DETAILED BALANCE OF GOLDEN-RULE RATES

Main result. Let a donor state D and an acceptor state A have Hamiltonians H_D and H_A, and let a weak coupling V transfer the electron between them. If each rate starts from thermal equilibrium at the same temperature T, the golden-rule rates obey

k_DA / k_AD = Z_A / Z_D = exp(−βΔG), ΔG = G_A − G_D,

for any potentials that meet the convergence conditions of Problem 2. For displaced harmonic baths with constant coupling, k(ΔG) exp(βΔG/2) is an even function of ΔG.

Conventions. β = 1/(k_B T), and k_B T is written kT. Z_D = Tr exp(−βH_D), G_D = −kT ln Z_D, and likewise for A. The electronic energies are part of H_D and H_A. The eigenstates |d⟩ and |a⟩ have energies E_d and E_a, and V_da = ⟨d|V|a⟩. Time integrals run from −∞ to ∞ unless a path is named. The first index of k is the initial state.

PROBLEM 1. The trace identity

Write the golden-rule rate as a time integral, and relate the forward and backward correlation functions.

Solution. The rates are

k_DA = (1/ħ²) ∫dt C_D(t), k_AD = (1/ħ²) ∫dt C_A(t),

with

C_D(t) = Tr[exp(−βH_D) exp(iH_D t/ħ) V exp(−iH_A t/ħ) V†] / Z_D,
C_A(t) = Tr[exp(−βH_A) exp(iH_A t/ħ) V† exp(−iH_D t/ħ) V] / Z_A,

and the two functions obey

Z_D C_D(t) = Z_A C_A(−t − iβħ).

Proof. The golden rule with thermal initial weights reads

k_DA = (2π/ħ) Σ_d,a [exp(−βE_d)/Z_D] |V_da|² δ(E_d − E_a).

Insert δ(E) = (1/2πħ) ∫dt exp(iEt/ħ). The prefactor becomes 1/ħ², and the double sum becomes the trace C_D(t), since

Z_D C_D(t) = Σ_d,a |V_da|² exp(−βE_d) exp[i(E_d − E_a)t/ħ].

Exchanging the roles of D and A gives

Z_A C_A(s) = Σ_d,a |V_da|² exp(−βE_a) exp[i(E_a − E_d)s/ħ].

Put s = −t − iβħ. The last exponential becomes exp[i(E_d − E_a)t/ħ] exp[β(E_a − E_d)]. Its second factor turns exp(−βE_a) into exp(−βE_d), and the sum is Z_D C_D(t). No form of the potentials and no constancy of V has been used.

PROBLEM 2. The ratio of the rates

Derive the ratio k_DA/k_AD from the trace identity.

Solution. k_DA/k_AD = Z_A/Z_D = exp(−βΔG).

Conditions. Z_D and Z_A are finite. C_A(s) is analytic in the strip −βħ < Im s < 0, continuous up to its edges, and tends to zero uniformly at both far ends. Its integrals along the edges converge, and k_AD is not zero.

Proof. Integrate the identity of Problem 1 over real t:

Z_D ħ² k_DA = Z_A ∫dt C_A(−t − iβħ).

The right-hand integral equals the integral of C_A along the line Im s = −βħ, taken from left to right. By Cauchy's theorem this line can be moved up to the real axis, because the strip holds no singularity and the two end pieces vanish. The integral is then ħ² k_AD, so

Z_D k_DA = Z_A k_AD.

With Z = exp(−βG) for each state, the ratio Z_A/Z_D is exp(−βΔG). The coupling strength has cancelled.

PROBLEM 3. Energy and free energy

(a) Each vibration j is harmonic, with frequency ω_Dj in D and ω_Aj in A. The minimum of A lies ΔE above that of D. Find the ratio of rates.
(b) For any potentials that do not depend on temperature, find the slope of ln(k_DA/k_AD) against β.

Solution.
(a) k_DA/k_AD = exp(−βΔE) Π_j [sinh(βħω_Dj/2) / sinh(βħω_Aj/2)].
(b) ∂ ln(k_DA/k_AD)/∂β = −ΔU, where ΔU = U_A − U_D is the difference of the thermal mean energies.

Proof. (a) The levels of one oscillator are ħω(m + 1/2), with m = 0, 1, 2, … . The geometric series gives the partition function

z = Σ_m exp[−βħω(m + 1/2)] = 1 / [2 sinh(βħω/2)].

The product over the modes and the factor exp(−βΔE) give Z_A/Z_D. Hence

ΔG = ΔE + kT Σ_j ln[sinh(βħω_Aj/2) / sinh(βħω_Dj/2)].

(b) From Z = Σ exp(−βE) follows ∂ ln Z/∂β = −U. Subtracting this relation for D from that for A gives the slope. A plot against β therefore yields ΔU, while the ratio at one temperature yields ΔG. For a harmonic mode, the vibrational part of U is (ħω/2) coth(βħω/2).

PROBLEM 4. Displaced harmonic baths

Let V = v be constant, and let D and A have the same frequencies ω_j but displaced minima. The Huang–Rhys factor S_j measures the displacement: the energy S_j ħω_j is released when mode j relaxes from one minimum to the other. Prove the evenness relation, and find the rate in the classical limit of the modes.

Solution. By Problem 3, equal frequencies give ΔG = ΔE. With x_j = βħω_j,

k(ΔG) exp(βΔG/2) = (|v|²/ħ²) ∫dτ cos(ΔGτ/ħ) exp{−Σ_j S_j [coth(x_j/2) − cos(ω_jτ)/sinh(x_j/2)]}.

The right side is even in ΔG. In the classical limit, with λ = Σ_j S_j ħω_j held fixed,

k(ΔG) = (|v|²/ħ) √(π/(λkT)) exp[−(ΔG + λ)²/(4λkT)].

Conditions. The analyticity and decay conditions of Problem 2 hold for C_D, and the classical limit may be taken inside the integral.

Proof. Take one mode, with ladder operators b and b†. The displacement operator is Q = exp[α(b† − b)], with real α and α² = S, and H_A = Q H_D Q† + ΔG. Therefore

C_D(t) = |v|² exp(−iΔGt/ħ) ⟨Q(t) Q†⟩,
Q(t) = exp[α(b† exp(iωt) − b exp(−iωt))].

For operators whose commutator is a number, e^X e^Y = e^(X+Y) e^([X,Y]/2). Here [X,Y]/2 = −iS sin ωt. The thermal average of the exponential of a linear form L in b and b† is exp(⟨L²⟩/2). With ν = 1/(e^x − 1), this contributes −S(2ν + 1)(1 − cos ωt) to the exponent. Together,

⟨Q(t) Q†⟩ = exp[−g(t)],
g(t) = S[(ν + 1)(1 − e^(−iωt)) + ν(1 − e^(iωt))].

For several modes the functions g add.

Now move the integration path to t = τ − iβħ/2, with τ real. The factor exp(−iΔGt/ħ) becomes exp(−iΔGτ/ħ) exp(−βΔG/2). Because (ν + 1)e^(−x/2) = νe^(x/2) = 1/[2 sinh(x/2)], the two oscillating terms acquire equal weights, and

g(τ − iβħ/2) = S[coth(x/2) − cos(ωτ)/sinh(x/2)].

This is even in τ, so exp(−iΔGτ/ħ) may be replaced by its cosine. That proves the evenness relation.

For the classical limit, set τ = βħu and S = βλ/x for one mode. As x → 0 at fixed u, g tends to βλ(u² + 1/4). Summing over the modes replaces λ by its total value. The remaining integral over u is Gaussian, and the exponents combine as

−βΔG/2 − βλ/4 − βΔG²/(4λ) = −β(ΔG + λ)²/(4λ).

The reverse rate has the same g and the opposite driving free energy, so k_AD = k(−ΔG). Evenness then restates Problem 2 as k(ΔG) = exp(−βΔG) k(−ΔG).

The driving free energy ΔG is varied in the plot of the classical-limit rates k(ΔG) and k(−ΔG) and of the product k(ΔG) exp(βΔG/2), at a fixed, assumed λ = 4 kT. All three are divided by the prefactor (|v|²/ħ) √(π/(λkT)). The forward and reverse rates are mirror images that peak at ΔG = −λ and ΔG = λ and cross at ΔG = 0, while the product is symmetric about ΔG = 0.

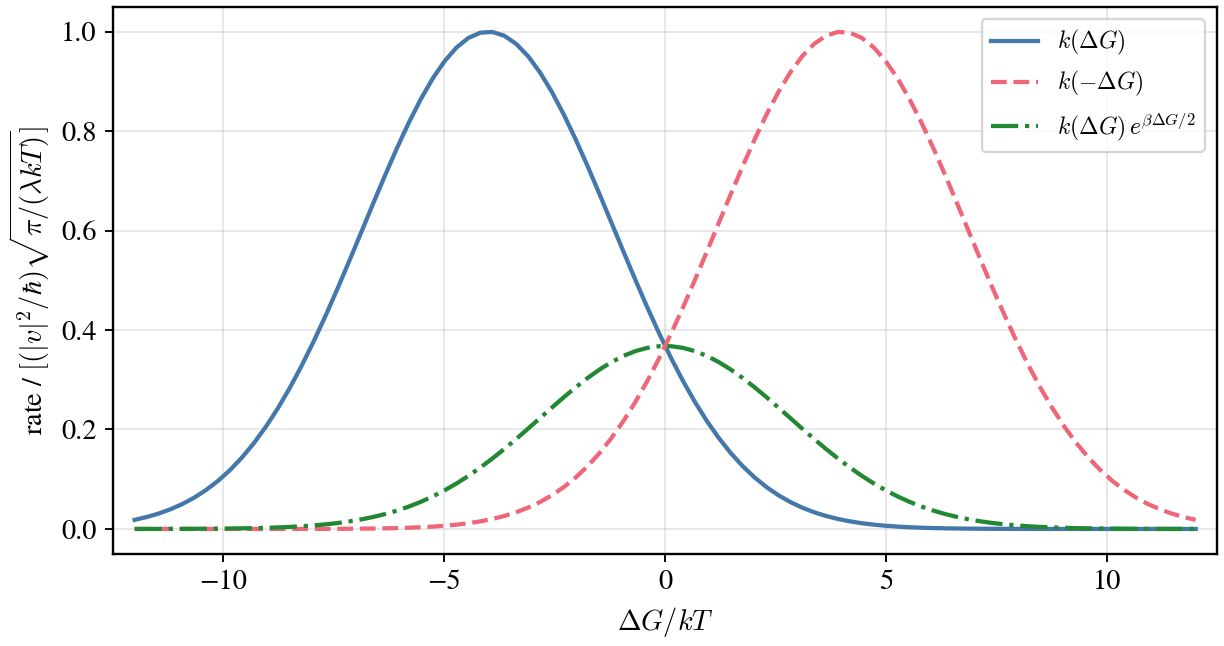

PROBLEM 5. Phonon quanta at a deep level

A model deep level couples to one mode, with the harmonic assumptions of Problem 4. Find the weight W_p of a transition that releases p quanta. Evaluate it at 300 K for assumed values ħω = 50 meV, S = 4 and p = 10, and for the reverse transition.

Solution. With x = βħω and the modified Bessel function I_p,

W_p = exp[−S coth(x/2)] exp(px/2) I_p(S/sinh(x/2)),
k = (2π|v|²/ħ) Σ_p W_p δ(ΔG + pħω),
W_p/W_−p = exp(px).

For the model mode, capture has W_p = 0.00867 and emission has W_−p = 3.45 × 10⁻¹¹. Their ratio is 2.51 × 10⁸.

Proof. In g(τ − iβħ/2), use the generating function

exp(y cos θ) = Σ_p I_p(y) exp(−ipθ), p = …, −1, 0, 1, …,

with y = S/sinh(x/2) and θ = ωτ. Returning to t through τ = t + iβħ/2 multiplies the term p by exp(px/2). Thus exp[−g(t)] = Σ_p W_p exp(−ipωt), and the time integral of each term gives a δ function. Since I_p = I_−p for integer p, the ratio of weights follows.

A single mode does not meet the decay condition of Problem 2, but here the balance holds line by line. Released energy pħω means ΔG = −pħω, so W_p exp(βΔG/2) is even in p. A sum over a continuum of band states turns the δ functions into finite rates.

PROBLEM 6. Capture and emission at a level in a semiconductor

Let Z_0 and Z_1 be the partition functions of the empty and the occupied defect, with degeneracies, vibrations and electronic energy included. An empty defect captures electrons at the rate c_n n, where n is the electron density. An occupied defect emits them at the rate e_n. For holes, the corresponding quantities are c_p, p and e_p. Relate emission to capture.

Solution. Define the free-energy level G_T = −kT ln(Z_1/Z_0). Then

e_n = c_n N_C exp(−βG_n), G_n = E_C − G_T,
e_p = c_p N_V exp(−βG_p), G_p = G_T − E_V,
G_n + G_p = E_g.

Here E_C and E_V are the band edges at temperature T, and E_g = E_C − E_V.

Conditions. The carriers are independent and non-degenerate, the coupling enters through the golden rule, and a band carrier leaves the partition function of the defect unchanged.

Proof. Place one electron and one empty defect in a volume Ω. Define N_C = (1/Ω) Σ exp[−β(ε − E_C)], summed over all conduction-band states ε, with spin included. Then

Z_D = Z_0 Ω N_C exp(−βE_C), Z_A = Z_1.

One electron in Ω has density 1/Ω, so k_DA = c_n/Ω, while k_AD = e_n. Problem 2 gives

c_n/(Ω e_n) = Z_1 / [Z_0 Ω N_C exp(−βE_C)].

The volume cancels, and the first relation follows.

For hole capture, the initial state is an occupied defect with one hole. A hole at the valence edge has energy −E_V relative to the filled band, so Z_D = Z_1 Ω N_V exp(βE_V) and Z_A = Z_0. The same step gives the second relation. In the sum G_n + G_p the level G_T cancels, and with it all defect degeneracies and vibrational entropies.

For equilibrium at chemical potential μ, n = N_C exp[−β(E_C − μ)]. Inserting this gives

c_n n / e_n = exp[β(μ − G_T)].

This ratio locates μ relative to the level without a value of N_C.

PROBLEM 7. A deep level in silicon read by DLTS

Deep-level transient spectroscopy (DLTS) fills a level during a voltage pulse and follows its emission in the depletion layer afterwards. For a model level in silicon at 300 K, the given readings are a capture rate r_n = c_n n = 10⁷ s⁻¹ at n = 10¹⁵ cm⁻³ and an electron emission rate e_n = 2000 s⁻¹. Assume N_C = 3 × 10¹⁹ cm⁻³, N_V = 2 × 10¹⁹ cm⁻³ and c_p = 10⁻⁸ cm³ s⁻¹. The field of the depletion layer is taken to leave the defect and the coupling unchanged. The compiled band gap is 1.12 eV at 300 K (Wing 2021).

Find (a) the chemical potential during filling relative to G_T, (b) G_n, (c) the hole emission rate and the stationary occupation after the pulse, and (d) the energy depth of the level and the slope energy.

Solution.
(a) μ − G_T = 0.220 eV.
(b) G_n = 0.487 eV.
(c) G_p = 0.633 eV, e_p = 4.59 s⁻¹, and the stationary occupation is 0.00229.
(d) E_C − E_T = 0.476 eV, and the slope energy is 0.473 eV, for the vibrational model stated below.

Proof. (a) The last relation of Problem 6 gives μ − G_T = kT ln(r_n/e_n). The assumed densities of states do not enter.

(b) The capture coefficient is c_n = r_n/n = 1.00 × 10⁻⁸ cm³ s⁻¹. Solving the emission relation gives

G_n = kT ln(c_n N_C/e_n).

Doubling the assumed N_C would raise G_n by kT ln 2 = 17.9 meV.

(c) The gap fixes G_p = E_g − G_n, and Problem 6 then gives e_p. With no free carriers in the depletion layer, the occupation f obeys

df/dt = −e_n f + e_p(1 − f).

It relaxes at the rate e_n + e_p towards f = e_p/(e_n + e_p). In this model e_p is less than one hundredth of e_n, so electron emission sets the transient.

(d) Assume that the occupied state has twofold degeneracy and the empty state is non-degenerate. Let one mode have the assumed energy ħω_0 = 40 meV when the defect is empty and ħω_1 = 50 meV when it is occupied, with all other modes unchanged. Let E_T be the energy difference between the two potential minima, occupied minus empty. From Problem 3,

Z_1/Z_0 = 2 exp(−βE_T) sinh(βħω_0/2)/sinh(βħω_1/2),

and therefore

E_C − E_T = G_n − kT ln[2 sinh(βħω_0/2)/sinh(βħω_1/2)].

If E_C and E_T are also assumed independent of temperature, the negative slope of ln[e_n/(c_n N_C)] against β is

E_C − E_T + (ħω_0/2) coth(βħω_0/2) − (ħω_1/2) coth(βħω_1/2).

This is an energy difference, whereas G_n also contains the entropy of the defect. In the model the slope energy lies below G_n.